# Stark shift of a narrow InGaN well: which mass enters

A quantum well of In$_x$Ga$_{1-x}$N with $x$ = 0.1 and width $L$ = 1.5 nm lies between GaN barriers. A polarisation field crosses it, and carriers screen part of that field. The question is how far the remaining field $F$ moves the ground interband transition from its position at zero field.

**Model and conventions**

- The well occupies $-L/2<z<L/2$ and has infinite barriers.
- The field is uniform and points along $+z$. The elementary charge $e$ is positive, so the potential energy is $+eFz$ for the electron and $-eFz$ for the hole.
- Each carrier has one parabolic band, with mass $m_e$ or $m_h$ along $z$. Electron–hole attraction is left out, and the gap $E_g$ does not depend on $F$.
- The transition energy is $E_g+E_e+E_h$, with both confinement energies counted as positive. A negative shift $\Delta$ is a red shift.
- Weak field means second order in $F$.

The assumed masses are $m_e$ = 0.2 $m_0$ and $m_h$ = 1.8 $m_0$, where $m_0$ is the free-electron mass. The assumed unscreened field is $F_0$ = 0.1 V/nm, and an assumed fraction $s$ = 0.5 of it is screened. This leaves $F=(1-s)F_0$ = 0.0500 V/nm. All energies below therefore belong to this model well.

## Wrong attempt

> **This attempt is wrong. Do not use its result.**
>
> At zero field the two confinement energies add up to
>
> $$E_e+E_h=\frac{\pi^2\hbar^2}{2L^2}\left(\frac1{m_e}+\frac1{m_h}\right)=\frac{\pi^2\hbar^2}{2\mu L^2},\qquad \mu=\frac{m_em_h}{m_e+m_h}.$$
>
> The field energy of the pair is $eF(z_e-z_h)$, which depends on the relative coordinate. So the pair acts as one particle of mass $\mu$ in the well.
>
> One particle of mass $m$ in this well shifts by $-C\,m\,e^2F^2L^4/\hbar^2$, with $C=(15-\pi^2)/(24\pi^4)$. Setting $m=\mu$ gives
>
> $$\Delta_{\text{wrong}}=-C\,\frac{\mu\,e^2F^2L^4}{\hbar^2}.$$
>
> For the model well this is a red shift of 0.0656 meV.

The one-particle formula quoted in the attempt is correct and is derived below.

## Symptom

Compare the answer with the shift of the electron alone. The one-particle formula with $m=m_e$ lowers the electron level by 0.0729 meV. That is more than the attempt finds for the electron and hole together.

The hole would have to make up the difference by moving the transition upwards. From

$$m_e-\mu=\frac{m_e^2}{m_e+m_h}>0,$$

its contribution would be $+C(m_e-\mu)e^2F^2L^4/\hbar^2$, or 0.00729 meV in the model well.

The variational theorem forbids this. Take the zero-field ground state $\varphi_1$ as a trial function for the hole in the field. Its density is even in $z$, so $\langle z\rangle=0$ and the expectation value of the full Hamiltonian equals the zero-field energy. The true ground-state energy cannot lie above that value. The field therefore cannot raise the hole's ground level, and the same argument holds for the electron. The total red shift must be at least as large as that of either carrier alone.

## Faulty line

The faulty line is: *"So the pair acts as one particle of mass $\mu$ in the well."*

The zero-field sum is correct, and so is the field energy. But a reduced-mass problem needs a Hamiltonian that separates into centre-of-mass and relative motion. Here the walls impose two separate conditions, $|z_e|<L/2$ and $|z_h|<L/2$. In the new coordinates, the allowed range of the centre of mass depends on the relative coordinate, so the motion does not separate.

In the original coordinates it does separate:

$$H=\left(\frac{p_e^2}{2m_e}+eFz_e\right)+\left(\frac{p_h^2}{2m_h}-eFz_h\right).$$

The walls also act on each coordinate by itself. There are two independent one-particle problems, and their energies add. The reduced mass in the zero-field energy is shorthand for a sum of inverse masses. It says nothing about how each level responds to a field.

## Mended derivation

### One carrier

Reflection $z\to-z$ turns the hole's potential energy into the electron's form and leaves the well unchanged. It is therefore enough to solve for a mass $m$ with perturbation $V=eFz$.

The unperturbed ground state and its energy are

$$\varphi_1=\sqrt{\frac2L}\cos\frac{\pi z}{L},\qquad E_1=\frac{\pi^2\hbar^2}{2mL^2}.$$

The first-order shift vanishes by parity. The first-order correction $\chi$ to the wave function then obeys

$$(H_0-E_1)\chi=-V\varphi_1.$$

Put $u=\pi z/L$ and $\chi=\sqrt{2/L}\,f(u)$, and define the dimensionless field strength

$$\lambda=\frac{eFL}{\pi E_1}.$$

Since $H_0-E_1=-E_1(d^2/du^2+1)$, the equation becomes

$$f''+f=\lambda u\cos u,\qquad f(\pm\pi/2)=0.$$

Its odd solution is

$$f=\frac{\lambda}{4}\left[\left(u^2-\frac{\pi^2}{4}\right)\sin u+u\cos u\right].$$

To check it, note that $u^2\sin u$ contributes $2\sin u+4u\cos u$ to $f''+f$, and $u\cos u$ contributes $-2\sin u$. The term in $\sin u$ alone contributes nothing and sets the boundary values to zero. Because $f$ is odd, $\chi$ is orthogonal to $\varphi_1$.

The second-order energy is

$$E^{(2)}=\langle\varphi_1|V|\chi\rangle=\frac{E_1\lambda^2}{2\pi}\,J,$$

with

$$J=\int_{-\pi/2}^{\pi/2}u\cos u\left[\left(u^2-\frac{\pi^2}{4}\right)\sin u+u\cos u\right]du.$$

The three terms of the integral are

$$\int u^3\sin u\cos u\,du=\frac{\pi^3}{16}-\frac{3\pi}{8},$$

$$-\frac{\pi^2}{4}\int u\sin u\cos u\,du=-\frac{\pi^3}{16},$$

$$\int u^2\cos^2u\,du=\frac{\pi^3}{24}-\frac{\pi}{4},$$

all between $-\pi/2$ and $\pi/2$. Their sum is $J=-\pi(15-\pi^2)/24$. With $E_1\lambda^2=2me^2F^2L^4/(\pi^4\hbar^2)$ this gives

$$E^{(2)}=-C\,\frac{m\,e^2F^2L^4}{\hbar^2},\qquad C=\frac{15-\pi^2}{24\pi^4}.$$

Numerically, $C$ = 0.00219.

### Where the mass and the fourth power come from

The sum over states gives the same energy and shows the scaling. Let $\varphi_n=\sqrt{2/L}\,\sin[n\pi(z/L+1/2)]$, with energies $n^2E_1$. For $m'+n$ odd,

$$\langle\varphi_{m'}|z|\varphi_n\rangle=-\frac{8m'n\,L}{\pi^2(m'^2-n^2)^2},$$

and for $m'+n$ even and $m'\neq n$ the element vanishes. The diagonal elements vanish too. Hence

$$E^{(2)}=-\sum_{n=2,4,\dots}\frac{e^2F^2|\langle\varphi_1|z|\varphi_n\rangle|^2}{(n^2-1)E_1},\qquad C=\frac{128}{\pi^6}\sum_{n=2,4,\dots}\frac{n^2}{(n^2-1)^5}.$$

The numerator does not contain the carrier mass and grows as $L^2$. The level spacing in the denominator goes as $1/(mL^2)$. The quotient goes as $mL^4$: a heavier carrier has closer levels, so the same field mixes them more strongly.

### Both carriers

Adding the two shifts gives

$$\boxed{\Delta=-C\,\frac{(m_e+m_h)\,e^2F^2L^4}{\hbar^2}}$$

The charge displacement confirms the sum. By the Hellmann–Feynman theorem, $\langle z_e\rangle=dE_e/d(eF)$ and $\langle z_h\rangle=-dE_h/d(eF)$. The electron moves towards $-z$ and the hole towards $+z$, so the distance between their mean positions is

$$d=\langle z_h\rangle-\langle z_e\rangle=2C\,\frac{(m_e+m_h)\,eFL^4}{\hbar^2},\qquad \Delta=-\tfrac12\,eFd.$$

The two displacements add, as the two energies do. In the model well $d$ = 0.0292 nm.

## Size of the error

| Quantity in the model well | Red shift (meV) |
|---|---|
| Electron alone | 0.0729 |
| Hole alone | 0.656 |
| Correct sum, mass $m_e+m_h$ | 0.729 |
| Wrong attempt, mass $\mu$ | 0.0656 |
| Missing from the wrong attempt | 0.663 |

The correct shift exceeds the wrong one by the factor

$$\frac{\Delta}{\Delta_{\text{wrong}}}=\frac{(m_e+m_h)^2}{m_em_h}=4+\frac{(m_e-m_h)^2}{m_em_h}.$$

For the assumed masses it is 11.1. The factor is at least 4 for any pair of masses, and it equals 4 when they are the same. It contains neither $F$ nor $L$, so a plot of shift against field or width has the right power law even with the wrong mass.

The correct red shift rises linearly with the hole mass, while the wrong one stays below the shift of the electron alone. The curves show the weak-field formulas against $m_h/m_0$, with $m_e$ = 0.2 $m_0$, $L$ = 1.5 nm and $F$ = 0.0500 V/nm held fixed. The vertical line marks the hole mass of the model well.

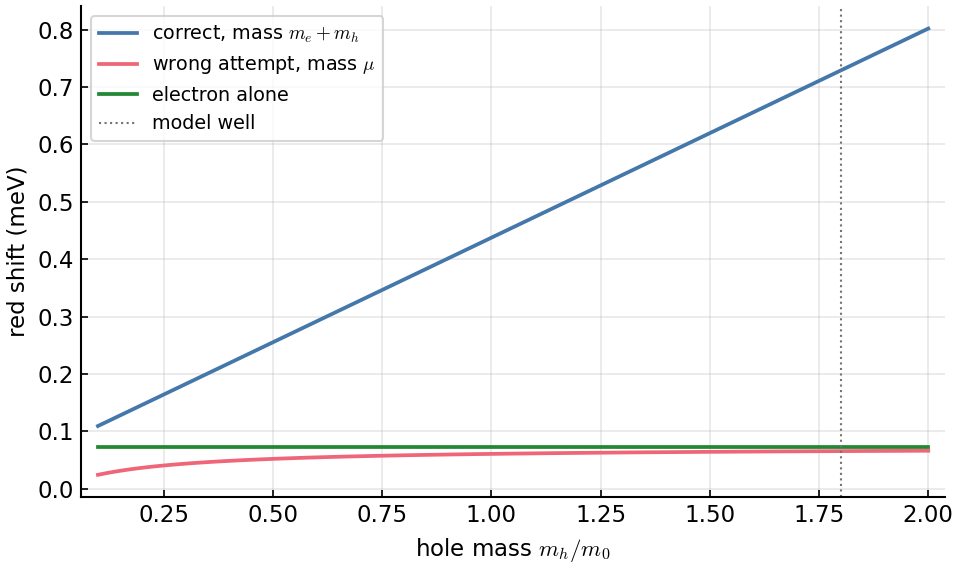

**Check of the weak-field step.** In the model well $\lambda$ is 0.0286 for the electron and 0.257 for the hole. Diagonalising each carrier's Hamiltonian in the ten lowest states $\varphi_n$ gives a total red shift of 0.728 meV. It agrees with the boxed formula within one per cent.

**Reading a field from a shift.** Suppose the correct red shift is known and the field is to be found from it. Solving the wrong formula for $F$ multiplies the field by $(m_e+m_h)/\sqrt{m_em_h}$. The model well would then appear to carry 0.167 V/nm instead of 0.0500 V/nm. This is above the unscreened field $F_0$, so the screened fraction would come out negative.

**Effect of screening.** When the field drops from $F_0$ to $F$, the transition moves up by

$$\Delta(F)-\Delta(F_0)=C\,\frac{(m_e+m_h)e^2L^4}{\hbar^2}\left(F_0^2-F^2\right).$$

This blue shift is 2.19 meV in the model well. Diagonalisation at both fields confirms it within two per cent.

**Effect of width.** At fixed $F$, widening the well from 1.5 nm to 1.8 nm multiplies the red shift by $(L_2/L)^4$ = 2.07, where $L_2$ is the new width. Diagonalisation at both widths confirms this factor within two per cent. The parameter $\lambda$ grows as $mFL^3$, so a wider well needs a weaker field to keep the same $\lambda$.